# Divisor truncation in SRT quotient selection

## Premises and conventions

An SRT divider computes the quotient of a dividend $x$ and a divisor $d$ by a digit recurrence. The derivation rests on the following premises.

1. The radix $r$ and the largest digit $a$ are positive integers. Each quotient digit $q_j$ is an integer from $-a$ to $a$.
2. The redundancy factor
$$\rho=\frac{a}{r-1}$$
satisfies $\tfrac12<\rho<1$.
3. The divisor is normalised to $\tfrac12\le d<1$, and the dividend satisfies $|x|\le\rho d$.
4. The partial remainders follow
$$w_0=x,\qquad w_j=r\,w_{j-1}-q_j d .$$
5. The range $[\tfrac12,1)$ is divided from $\tfrac12$ upward into intervals $[D,D+\delta)$, with $0<\delta\le\tfrac12$. If $\delta$ does not divide $\tfrac12$, the last interval is cut off at 1.
6. Within one interval the digit is chosen by comparing the shifted remainder $y=r\,w_{j-1}$, available without truncation, with fixed real constants $m_{-a+1}\le\dots\le m_a$. The digit is $k$ when $m_k\le y<m_{k+1}$, with $m_{-a}=-\infty$ and $m_{a+1}=+\infty$.
7. The selection must be correct for every divisor in the interval and for every shifted remainder that the bound on $w_{j-1}$, derived next, admits.

The claim is that suitable constants exist for all intervals if and only if
$$\boxed{\;\delta\le\frac{2\rho-1}{2(a-\rho)}\;}$$

## The bound on the partial remainder

Write the quotient after $n$ digits as $Q_n=\sum_{j=1}^{n}q_j r^{-j}$. Dividing the recurrence by $r^j$ gives
$$r^{-j}w_j=r^{-(j-1)}w_{j-1}-q_j r^{-j}d .$$
Summed from $j=1$ to $n$, the remainders in between cancel, and
$$\frac{x}{d}-Q_n=\frac{r^{-n}w_n}{d}. \tag{1}$$

If $|w_n|\le\rho d$ at every step, equation (1) bounds the quotient error by $\rho r^{-n}$, so $Q_n$ converges to $x/d$.

The bound is also necessary. Suppose that $w_j>\rho d$ at some step. No digit exceeds $a$, and $a=(r-1)\rho$, so
$$w_{j+1}-\rho d\;\ge\; r w_j-a d-\rho d\;=\;r\,(w_j-\rho d).$$
The excess over $\rho d$ therefore grows at least by the factor $r$ in each step. After $n>j$ steps, $w_n-\rho d\ge r^{n-j}(w_j-\rho d)$, and equation (1) gives
$$\frac{x}{d}-Q_n> r^{-j}\left(\frac{w_j}{d}-\rho\right)>0 .$$
The right side does not depend on $n$, so the error does not tend to zero. Reversing the signs of all remainders and digits gives the same conclusion for $w_j<-\rho d$. A correct selection thus has to keep
$$|w_j|\le\rho d \tag{2}$$
at every step.

The factor $\rho$ is the value of an unending string of digits $a$, since $\sum_{j=1}^{\infty}a r^{-j}=a/(r-1)$. Condition (2) states that the remainder can still be represented by the digits to come.

## Selection intervals for one divisor

Let $w_{j-1}$ satisfy (2). Then $y=r w_{j-1}$ lies in $[-r\rho d,\;r\rho d]$. With digit $k$ the next remainder is $y-kd$. It satisfies (2) exactly when
$$L_k(d)\le y\le U_k(d),\qquad L_k(d)=(k-\rho)d,\quad U_k(d)=(k+\rho)d. \tag{3}$$

Because $a+\rho=(r-1)\rho+\rho=r\rho$, the outermost limits are
$$L_{-a}(d)=-r\rho d,\qquad U_a(d)=r\rho d,$$
which are the ends of the admitted range of $y$. Both $L_k$ and $U_k$ increase with $k$. The selection intervals of the neighbouring digits $k-1$ and $k$ overlap for
$$L_k(d)\le y\le U_{k-1}(d),\qquad U_{k-1}(d)-L_k(d)=(2\rho-1)d>0 .$$
In this overlap either digit keeps the remainder within its bound. The constant $m_k$ separates these two digits, with $k$ running from $-a+1$ to $a$.

## The condition on each constant

The constants of an interval select correctly if and only if
$$L_k(d)\le m_k\le U_{k-1}(d)\quad\text{for every } d \text{ in the interval and } k=-a+1,\dots,a. \tag{4}$$

**Necessity.** Suppose that $m_k<L_k(d)$ for some $d$ in the interval. Since $k>-a$, also $-r\rho d=L_{-a}(d)<L_k(d)$. There is then an admitted $y$ with $m_k\le y<L_k(d)$. The comparison returns a digit $q\ge k$, for which $L_q(d)\ge L_k(d)>y$. This violates (3).

Suppose instead that $m_k>U_{k-1}(d)$. Since $k-1<a$, also $U_{k-1}(d)<U_a(d)=r\rho d$. There is then an admitted $y$ with $U_{k-1}(d)<y<m_k$. The comparison returns a digit $q\le k-1$, for which $U_q(d)\le U_{k-1}(d)<y$. This again violates (3).

**Sufficiency.** Let (4) hold, and let the comparison return $k$.

- If $k>-a$, then $y\ge m_k\ge L_k(d)$. If $k=-a$, then $y\ge-r\rho d=L_{-a}(d)$.
- If $k<a$, then $y<m_{k+1}\le U_k(d)$. If $k=a$, then $y\le r\rho d=U_a(d)$.

Both limits in (3) are respected.

The ordering of the constants demanded by premise 6 follows from (4). Since $\rho<1$,
$$m_k\le U_{k-1}(d)=(k-1+\rho)d<(k+1-\rho)d=L_{k+1}(d)\le m_{k+1}.$$
Each $m_k$ can therefore be chosen from its own window without regard to the others.

## The window over a divisor interval

Take an interval $[D,D+\delta)$ of full width. Condition (4) requires $m_k$ to be at least the supremum of $L_k(d)$ and at most the infimum of $U_{k-1}(d)$ over the interval. Both functions are proportional to $d$, so the signs of their slopes decide which end of the interval matters.

**Case $k\ge1$.** Here $k-\rho>0$ because $\rho<1$, and $k-1+\rho>0$. Both functions rise with $d$. The supremum of $L_k$ is approached at the upper end, and the minimum of $U_{k-1}$ lies at the lower end:
$$(k-\rho)(D+\delta)\le m_k\le(k-1+\rho)D. \tag{5}$$
The upper end of the divisor interval does not belong to it. The limit in (5) still applies, because a number that is at least $L_k(d)$ for every $d<D+\delta$ is also at least the supremum.

The width of this window is
$$(k-1+\rho)D-(k-\rho)(D+\delta)=(2\rho-1)D-(k-\rho)\delta .$$

**Case $k\le0$.** Here $k-\rho<0$, and $k-1+\rho\le\rho-1<0$. Both functions fall with $d$, and the two ends exchange their roles:
$$(k-\rho)D\le m_k\le(k-1+\rho)(D+\delta). \tag{6}$$
The width of this window is
$$(k-1+\rho)(D+\delta)-(k-\rho)D=(2\rho-1)D-(1-k-\rho)\delta .$$

The two cases are mirror images. Replacing $k$ by $1-k$ in (6) gives the window (5) with its signs reversed and its ends exchanged. If $m_k$ is valid for $k\ge1$, then $m_{1-k}=-m_k$ is valid as well.

Both widths have the common form
$$g_k(D)=(2\rho-1)D-c_k\delta,\qquad
c_k=\begin{cases}k-\rho,&k\ge1\\[2pt]1-k-\rho,&k\le0.\end{cases} \tag{7}$$
A constant $m_k$ exists for the interval if and only if $g_k(D)\ge0$.

## The narrowest window

For $k=1,\dots,a$ the coefficient $c_k$ grows with $k$ and reaches $a-\rho$ at $k=a$. For $k=0,-1,\dots,-a+1$ it takes the same values in the same order and reaches $a-\rho$ at $k=1-a$. Hence $0<c_k\le a-\rho$ for all constants.

The term $(2\rho-1)D$ grows with $D$, because $\rho>\tfrac12$. Its smallest value belongs to the first interval, where $D=\tfrac12$. Since $\delta\le\tfrac12$, this interval has its full width. The narrowest window is therefore
$$g_{\min}=\frac{2\rho-1}{2}-(a-\rho)\delta, \tag{8}$$
and it occurs in the first interval for $k=a$ and for $k=1-a$.

If all constants exist, then $g_{\min}\ge0$, which is the stated condition
$$\delta\le\frac{2\rho-1}{2(a-\rho)}. \tag{9}$$
Conversely, if (9) holds, every interval of full width has $g_k(D)\ge g_{\min}\ge0$. A last interval that is cut off at 1 has a width smaller than $\delta$. Replacing $\delta$ by this width in (7) makes $g_k$ larger, so its constants exist too. This proves the claim in both directions.

## Consequences

**Form in radix and digit.** Inserting $\rho=a/(r-1)$ gives
$$\frac{2\rho-1}{2(a-\rho)}=\frac{2a-r+1}{2a(r-2)}=\frac{1}{r-2}\left(1-\frac{r-1}{2a}\right).$$
At a fixed radix, a larger digit set within the premises permits wider divisor intervals.

**The constants must depend on the divisor.** One set of constants for the whole range $[\tfrac12,1)$ corresponds to $\delta=\tfrac12$. Condition (9) would then require $a-\rho\le2\rho-1$, or $a+1\le3\rho<3$, and hence $a=1$. But $a=1$ with $\tfrac12<\rho<1$ requires $2<r<3$, which no integer satisfies.

**Number of divisor bits.** Let the selection logic receive $d$ truncated to $b\ge1$ fractional bits. The truncated value $D$ satisfies $D\le d<D+2^{-b}$, so $\delta=2^{-b}$. Since $\tfrac12$ is a multiple of $2^{-b}$, the intervals start at $\tfrac12$ as assumed. Condition (9) becomes
$$2^{b}\ge\frac{2(a-\rho)}{2\rho-1}. \tag{10}$$

**Constants of finite word length.** A closed interval of length at least $h>0$ contains a multiple of $h$: the smallest multiple not below its lower end $A$ is less than $A+h$. All selection constants can therefore be multiples of $h$ if $g_{\min}\ge h$.

## Illustration: radix 4 with digits −2 to 2

For $r=4$ and $a=2$ the redundancy factor is $\rho=2/3$. Condition (9) gives
$$\delta\le\frac{2\cdot\frac23-1}{2\,(2-\frac23)}=\frac18,$$
that is, a largest interval width of 0.125. By (10), at least three fractional divisor bits are needed.

The window for $m_2$ in the first divisor interval shows how the limit acts. Its ends follow from (5) with $D=\tfrac12$.

| Fractional bits $b$ | Lower end for $m_2$ | Upper end for $m_2$ |
|---|---|---|
| 2 | 1.0000 | 0.8333 |
| 3 | 0.8333 | 0.8333 |
| 4 | 0.7500 | 0.8333 |

With two bits the lower end lies above the upper end, and no constant exists. The shifted remainder $y=$ 0.9 demonstrates the conflict. At $d=\tfrac12$ the digit 1 would leave a remainder of 0.400, above the bound of 0.333, so the digit 2 is needed. At $d=$ 0.74, in the same interval, the digit 2 would leave -0.580, below the bound of -0.493.

With three bits the two ends coincide, and $m_2=5/6$ is forced. This number has no finite binary expansion, because $2^n\cdot5/6$ is not an integer for any $n$.

The horizontal line $m_2=5/6$ starts on the upper limit $U_1(d)$ at $d=\tfrac12$ and meets the lower limit $L_2(d)$ at $d=$ 0.625, so it stays in the overlap of the digits 1 and 2 for exactly the largest interval width. Both limits are plotted against the divisor for $r=4$ and $a=2$, across the first interval of the two-bit truncation. In the rest of that interval $L_2(d)$ lies above the line, and the constant would select the digit 2 too early.

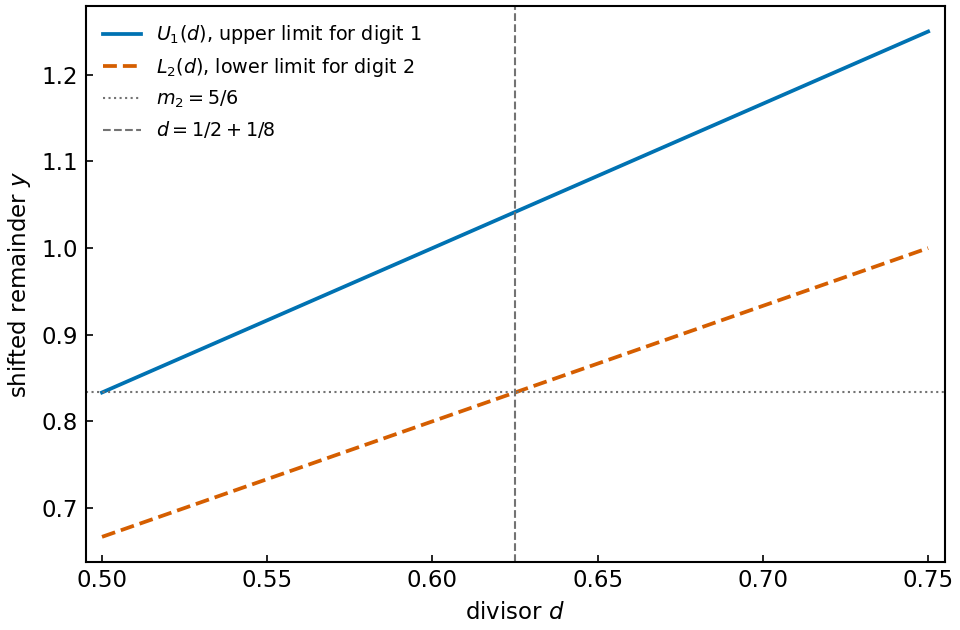

With four bits, equation (8) gives $g_{\min}=1/12$. This exceeds $1/16$, so multiples of $1/16$ suffice as constants for every interval. For the first interval, choose $m_2=$ 0.8125 and $m_1=$ 0.25. The window for $m_1$ extends from 0.1875 to 0.3333, so both choices are valid. The mirror rule supplies $m_0=-m_1$ and $m_{-1}=-m_2$.

Now divide $x=$ 0.3 by $d=$ 0.55. The divisor lies in the first interval, and the dividend is below $\rho d=$ 0.3667. The recurrence gives:

| Step $j$ | $4w_{j-1}$ | Digit $q_j$ | $w_j$ |
|---|---|---|---|
| 1 | 1.200 | 2 | 0.100 |
| 2 | 0.400 | 1 | -0.150 |
| 3 | -0.600 | -1 | -0.050 |
| 4 | -0.200 | 0 | -0.200 |

Every remainder satisfies $|w_j|\le\rho d$. The four digits give $Q_4=$ 0.546875, while $x/d=$ 0.545455. The error has the magnitude 0.001420, within the bound $\rho\,4^{-4}=$ 0.002604.